Take a thin-film transistor whose channel has parameters close to those of amorphous In-Ga-Zn oxide, modelled at 200 K with a fixed band mobility $\mu$, an exponential band tail and a 110 nm gate oxide. The prediction concerns one change: the oxide is thinned to 11 nm, with its permittivity and the channel left alone. The four mobility curves will not respond alike, and the present figure already holds what is needed to say how.

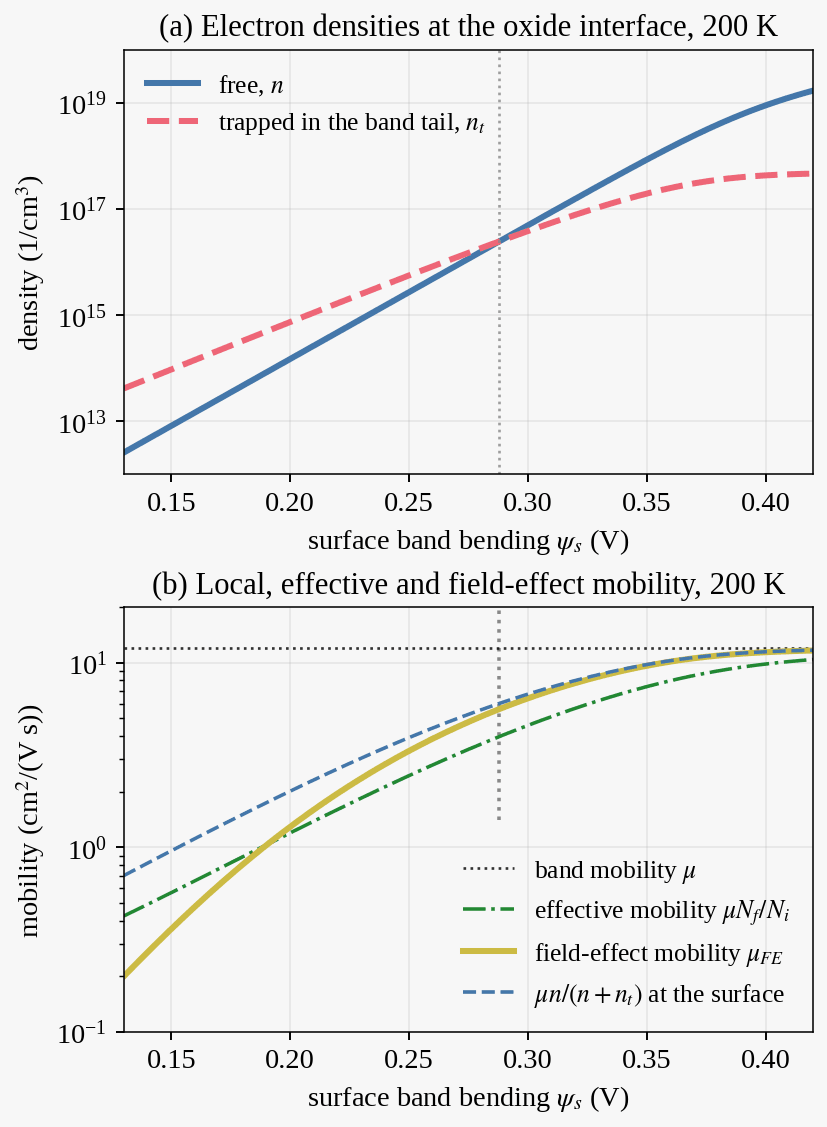

**What the surface does.** Panel (a) gives the free and trapped densities, $n$ and $n_t$, at the interface. Both are fixed by the surface band bending $\psi_s$ and the temperature. At a given $\psi_s$ the oxide has no say, so panel (a) should stay as it is, including the crossing at the dotted vertical line.

**What an added electron does.** The blue dashed curve in (b) turns those densities into a mobility, $\mu n/(n+n_t)$. It also describes the next electrons induced by the gate: a small increase in $\psi_s$ in effect adds a slice of channel with the surface composition. This curve stays too.

**What all the electrons do.** The green curve uses the free and total induced sheet densities, $N_f$ and $N_i$. It lies below the blue one because it averages over the depth of the channel, where weaker bending leaves a smaller free share. It also stays.

**What the gate measures.** Only the yellow curve contains the oxide. The field-effect mobility $\mu_{FE}$ is the slope of sheet conductance against gate voltage, divided by the oxide capacitance $C_{ox}$. That division credits the whole voltage step to induced charge, although part of the step is spent on bending the bands. With $C_s = q\,dN_i/d\psi_s$ as the channel capacitance and $q$ the elementary charge,

$$\mu_{FE} \simeq \frac{\mu n/(n+n_t)}{1+C_{ox}/C_s}.$$

The gap between blue and yellow therefore measures $C_{ox}/C_s$ directly. At $\psi_s = 0.20$ V the curves read about 2.0 and 1.3 cm²/(V s), so $C_{ox}/C_s \approx 2.0/1.3 - 1 = 0.54$.

**Prediction for 11 nm.** $C_{ox}$ grows tenfold while $C_s$ at each $\psi_s$ is unchanged. At 0.20 V the denominator becomes $1+5.4=6.4$, and $\mu_{FE}$ falls to about 0.3 cm²/(V s), roughly a quarter of the green value there. Applied along the whole curve, the same step gives three changes:

- On the left, yellow plunges and leaves the panel through its lower edge between 0.15 and 0.20 V.
- On the right, it barely moves, because $C_s$ is so large that even the thin oxide takes nearly all of each voltage step.
- The crossing of yellow and green moves to about 0.31 V. Blue and yellow are too close there for a reliable reading by eye, but the calculated values at 0.304 V are 6.99 and 6.66 cm²/(V s). Their ratio, 1.05, becomes 1.5 with the thin oxide, which puts yellow at 4.7, just under green at 4.8.

Compare that new crossing with the present one, using the dotted vertical line as the divider. The crossing changes sides: from a surface where most electrons are trapped to one where most are free. The bending at which $\mu_{FE}$ overtakes the effective mobility is thus a property of the channel and oxide together, and cannot by itself mark the passage from trap-dominated to free-dominated filling.

The lower $\mu_{FE}$ does not mean a weaker response to the gate. At 0.20 V the conductance slope scales as $C_{ox}\mu_{FE}$ and should rise by $10 \times 1.54/6.4 \approx 2.4$. The normalisation expects a factor of ten, and the shortfall appears as lost mobility.

All this compares the devices at equal $\psi_s$. The thin-oxide device reaches a given bending at a smaller gate voltage, so curves plotted against gate voltage would also be shifted relative to each other.

Timing: the run behind this took 0.11 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
